Critical moment and level accumulation of the finite dipole

1. Premises and conventions

A spinless nonrelativistic electron moves in the field of two fixed point charges, +Ze and −Ze, a distance R apart. Atomic units are used: lengths in a₀, energies in E_h, dipole moments in e a₀. The moment is D = ZR. With r₁ the distance to the positive charge and r₂ the distance to the negative one,

[−½∇² − Z/r₁ + Z/r₂]ψ = Eψ.   (1)

A bound state is a normalisable solution with E < 0. The aim is to find the values of D for which such states exist, and the way their energies approach zero.

2. Separation

Put the positive charge at z = −R/2 and the negative one at z = +R/2, and define

ξ = (r₁ + r₂)/R ≥ 1,   η = (r₁ − r₂)/R, with −1 ≤ η ≤ 1,

together with the azimuth φ about the axis. Then r₁ = R(ξ + η)/2 and r₂ = R(ξ − η)/2, so the potential energy is

−Z/r₁ + Z/r₂ = 4Zη/[R(ξ² − η²)].   (2)

The Laplacian in these coordinates is

∇² = 4/[R²(ξ² − η²)] · { ∂_ξ(ξ² − 1)∂_ξ + ∂_η(1 − η²)∂_η + [1/(ξ² − 1) + 1/(1 − η²)]∂_φ² }.   (3)

Define p > 0 and b by

p² = −ER²/2,   b = 2D.

Multiply (1) by R²(ξ² − η²)/2. The potential contributes 2ZRη = bη. The energy term, brought to the left side, contributes p²(ξ² − η²), which is split as p²(ξ² − 1) + p²(1 − η²). With ψ = X(ξ)Y(η)exp(imφ) and separation constant λ the equation becomes the pair

−[(1 − η²)Y′]′ + [m²/(1 − η²) + bη + p²(1 − η²)]Y = λY,   (4)

−[(ξ² − 1)X′]′ + [m²/(ξ² − 1) + p²(ξ² − 1)]X = −λX.   (5)

Adding the two operators gives zero on the product, as required. X and Y must be regular at ξ = 1 and η = ±1, and X must decay at large ξ.

Products suffice. For fixed p and m the regular solutions of (4) form a complete orthogonal set on −1 < η < 1. If a bound state is expanded in this set, each coefficient is a function of ξ that obeys (5), and at least one coefficient is not zero. That coefficient, with its angular function, is a product solution of the same energy.

The parameters Z and R enter (4) and (5) through b and p alone. Hence the existence of bound states depends on D and not on R separately. At fixed D the energies are

E = −2p²/R²,   (6)

with values of p that depend on D only.

3. No bound state unless λ₀(b) < −1/4

Let λ₀(b) be the lowest eigenvalue of (4) at p = 0 and m = 0. The terms m²/(1 − η²) and p²(1 − η²) are nonnegative, so by the minimum principle every eigenvalue of (4) satisfies

λ ≥ λ₀(b).   (7)

Now multiply (5) by a real bound solution X and integrate by parts. The boundary terms vanish, and

−λ∫X²dξ = ∫{(ξ² − 1)(X′² + p²X²) + m²X²/(ξ² − 1)}dξ,   (8)

where all integrals run from 1 to ∞. The first term on the right has a lower bound. Integration by parts gives

∫X²dξ = −2∫(ξ − 1)XX′dξ,

and the Cauchy–Schwarz inequality then gives

∫X²dξ ≤ 4∫(ξ − 1)²X′²dξ.

For ξ > 1 one has ξ² − 1 − (ξ − 1)² = 2(ξ − 1) > 0. Therefore

∫(ξ² − 1)X′²dξ > ¼∫X²dξ.   (9)

From (8) and (9), a bound state requires −λ > 1/4. With (7) this means

λ₀(b) < −1/4.   (10)

The condition is necessary for every m. It excludes binding at equality as well.

4. The critical moment

The angular operator at p = m = 0 is L + bη, where L = −(d/dη)(1 − η²)(d/dη) has eigenvalues l(l + 1) on the Legendre polynomials P_l. In the normalised Legendre basis, l = 0, 1, 2, …, the nonzero elements of η are

⟨l|η|l + 1⟩ = (l + 1)/√[(2l + 1)(2l + 3)],   (11)

and their transposes. This follows from the recurrence (2l + 1)ηP_l = (l + 1)P_{l+1} + lP_{l−1} and the norms 2/(2l + 1).

The equation λ₀(b) = −1/4 has one positive root. To see this, note three properties.

(a) λ₀(b) is a minimum over normalised Y of expressions linear in b, so it is concave and continuous.

(b) λ₀(0) = 0.

(c) In the space spanned by l = 0 and l = 1 the matrix of L + bη has rows (0, b/√3) and (b/√3, 2). Its lower eigenvalue is an upper bound:

λ₀(b) ≤ 1 − √(1 + b²/3).   (12)

By (12) λ₀ is negative for b > 0 and tends to −∞. A concave function that starts at zero and is negative afterwards decreases strictly. So λ₀ passes −1/4 once, at b = b_c, and the critical moment is D_c = b_c/2.

The root can be found from one matrix that does not contain b. At the critical point the lowest eigenvalue of L + 1/4 + bη is zero. Since l(l + 1) + 1/4 = (l + 1/2)², the operator L + 1/4 is positive and can be divided out symmetrically. The condition becomes that 1 + DΓ has lowest eigenvalue zero, where

Γ = 2(L + 1/4)^(−1/2) η (L + 1/4)^(−1/2).

By (11) its nonzero elements are

Γ_{l,l+1} = Γ_{l+1,l} = 8(l + 1)/[(2l + 1)(2l + 3)]^(3/2).   (13)

The reflection η → −η changes the sign of Γ, so its eigenvalues occur in pairs ±γ. With γ the largest of them,

D_c = 1/γ.   (14)

If Γ is cut off after N rows, its largest eigenvalue cannot exceed γ. Each truncation therefore gives an upper bound to D_c, and the bounds do not increase with N. Two rows give

D_c ≤ 3√3/8 = 0.6495 e a₀.

Three rows give 0.63937 e a₀, and twelve rows give

D_c = 0.6393 e a₀ = 1.625 D.   (15)

The eigenvalue λ₀ lies above the threshold −1/4 for moments smaller than D_c and below it for larger ones. It is plotted against D for p = m = 0, as computed with twelve Legendre functions. The curve starts at zero and falls more and more steeply, so it crosses the threshold only once.

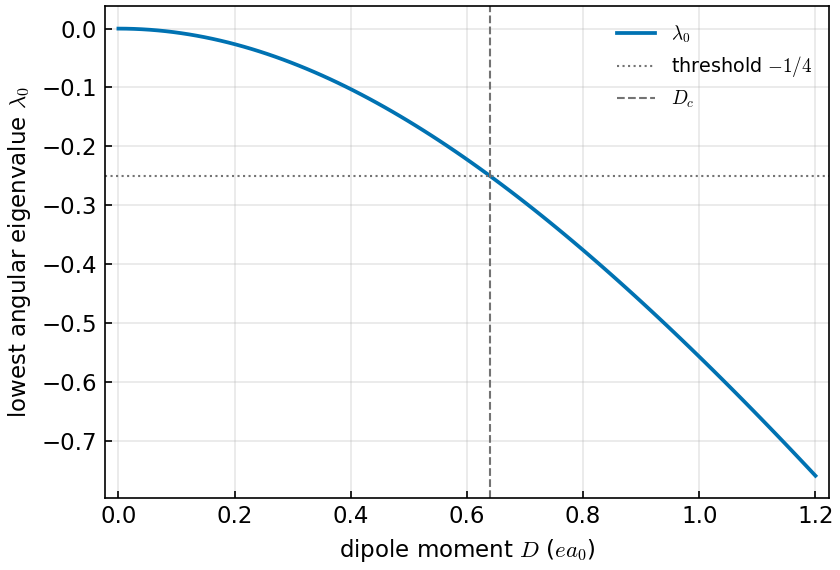

5. Above D_c there are infinitely many levels

Take m = 0 and D > D_c, and let λ(p) be the lowest eigenvalue of (4) at the given b. Because 0 ≤ 1 − η² ≤ 1,

λ₀ ≤ λ(p) ≤ λ₀ + p²,   (16)

and λ(p) does not decrease as p grows. Let κ₁(p) < κ₂(p) < … be the eigenvalues of the radial operator on the left of (5). A level occurs when

κ_k(p) + λ(p) = 0.   (17)

The radial spectrum is discrete, as the substitution ξ = cosh s, X = f/√(sinh s) shows. It turns the eigenvalue equation into

−f″ + [1/4 − 1/(4 sinh²s) + p² sinh²s]f = κf,   (18)

whose potential rises without limit at large s. Regularity of X at ξ = 1 selects the solution f ∝ √s at small s.

The behaviour of κ_k(p) at both ends of the range of p is needed.

Small p. Choose a length Λ and the k trial functions X_j = ξ^(−1/2) sin(jπ ln ξ/Λ), j = 1, …, k, for 1 < ξ < exp(Λ), and zero beyond. For any combination write X = ξ^(−1/2)g(t) with t = ln ξ. Then ∫X²dξ = ∫g²dt, and since g vanishes at both ends,

∫ξ²X′²dξ = ∫(g′ − g/2)²dt = ∫(g′² + g²/4)dt.

Since ξ² − 1 < ξ², the min–max principle gives

κ_k(p) ≤ 1/4 + (kπ/Λ)² + p² exp(2Λ).   (19)

Let p → 0 first and Λ → ∞ afterwards. Together with κ_k > 1/4 from (9), this proves κ_k(p) → 1/4 for each k.

Large p. From X′² + p²X² ≥ −2pXX′ and ξ² − 1 ≥ 2(ξ − 1),

∫(ξ² − 1)(X′² + p²X²)dξ ≥ −4p∫(ξ − 1)XX′dξ = 2p∫X²dξ.

Thus κ_k(p) ≥ 2p. Also λ(p) ≥ −b, because L ≥ 0 and bη ≥ −b.

The left side of (17) is continuous and strictly increasing in p. It tends to 1/4 + λ₀ < 0 as p → 0, and it is at least 2p − b, which is positive for p > b/2. Hence (17) has exactly one root p_k for each k = 1, 2, 3, …. Since κ_{k+1} > κ_k, the roots are ordered p₁ > p₂ > …. For any fixed p > 0 only finitely many κ_k(p) lie below −λ(p), so p_k → 0. With section 3 this proves that binding starts at D_c: there is no bound state for D ≤ D_c, and there are infinitely many σ levels (m = 0) for D > D_c.

These are all the bound states if b < 9/4. Indeed, the other eigenvalues of (4), with m = 0 or m ≠ 0, are at least 2 − b, because the corresponding eigenvalues of the b = 0 problem are at least 2. For b < 9/4 they lie above −1/4, and section 3 excludes binding.

6. The ratio of successive energies

Define

ν = √(−λ₀ − 1/4) > 0.   (20)

At a level κ = −λ(p). By (16) this equals 1/4 + ν² up to an amount not larger than p². Equation (18) then becomes, for small p,

f″ = [−ν² − 1/(4 sinh²s) + p² sinh²s]f,   (21)

with an error of order p² in the bracket. Over an interval of length ln(1/p) this error changes the phase of f by an amount of order p² ln(1/p), which vanishes as p → 0.

Divide the range of s at s* = ½ ln(1/p).

Inner region, s < s*. The integral of p² sinh²s from 0 to s* is of order p² exp(2s*) = p and vanishes as p → 0. Dropping this term leaves an equation without p. Its solution with the required behaviour at s = 0 becomes, at large s,

f = A cos(νs + δ),   (22)

where δ depends on ν only.

Outer region, s > s*. The integral of 1/(4 sinh²s) from s* to ∞ is of order exp(−2s*) = p and also vanishes. In the remaining term sinh²s may be replaced by exp(2s)/4, so that

f″ = [−ν² + (p exp(s)/2)²]f.   (23)

This equation contains s and p only in the combination s + ln p. Its decaying solution is K_{iν}(p exp(s)/2). Where p exp(s) is small, it has the form

f = B cos(ν(s + ln p) + β),   (24)

where β depends on ν only.

The two forms must agree near s*, up to a constant factor. This requires

ν ln(1/p) = β − δ + nπ,   n an integer,   (25)

with a correction that vanishes as p → 0.

Successive levels belong to successive n. By Sturm's oscillation theorem the eigenfunction of κ_k has k − 1 zeros. Raising n by one lengthens the interval in which f oscillates by π/ν, which adds one zero. Two levels with the same large n would have the same number of zeros and hence the same k, but each k has one root. So n and k differ by a constant, and (25) gives

ln(p_k/p_{k+1}) → π/ν.

Since E_k = −2p_k²/R², the result is

E_{k+1}/E_k → exp(−2π/ν) as k → ∞.   (26)

The outer function depends on p exp(s), and exp(s) → 2ξ at large s. The length scale of the outer part of the state therefore grows by the factor exp(π/ν) from one level to the next.

7. Numerical illustration: a fixed-dipole model of H₂O

Represent an H₂O molecule by two fixed point charges with an assumed moment of 1.85 D. The results below belong to this model. In atomic units

D = 0.7278 e a₀,   b = 2D = 1.456,   D/D_c = 1.138.

The moment exceeds D_c, so the model has infinitely many bound states. Since b < 9/4, they all belong to the one σ series.

The matrix of L + bη with twelve Legendre functions has the lowest eigenvalue

λ₀ = −0.3172,

and (20) gives

ν = 0.259.

The limiting ratios of successive levels are

E_{k+1}/E_k → exp(−2π/ν) = 3.0 × 10⁻¹¹ for the energies,

exp(π/ν) = 1.8 × 10⁵ for the outer length scales.

Neither ratio requires a choice of the charge separation R. At fixed D, R sets the common energy factor 1/R² in (6).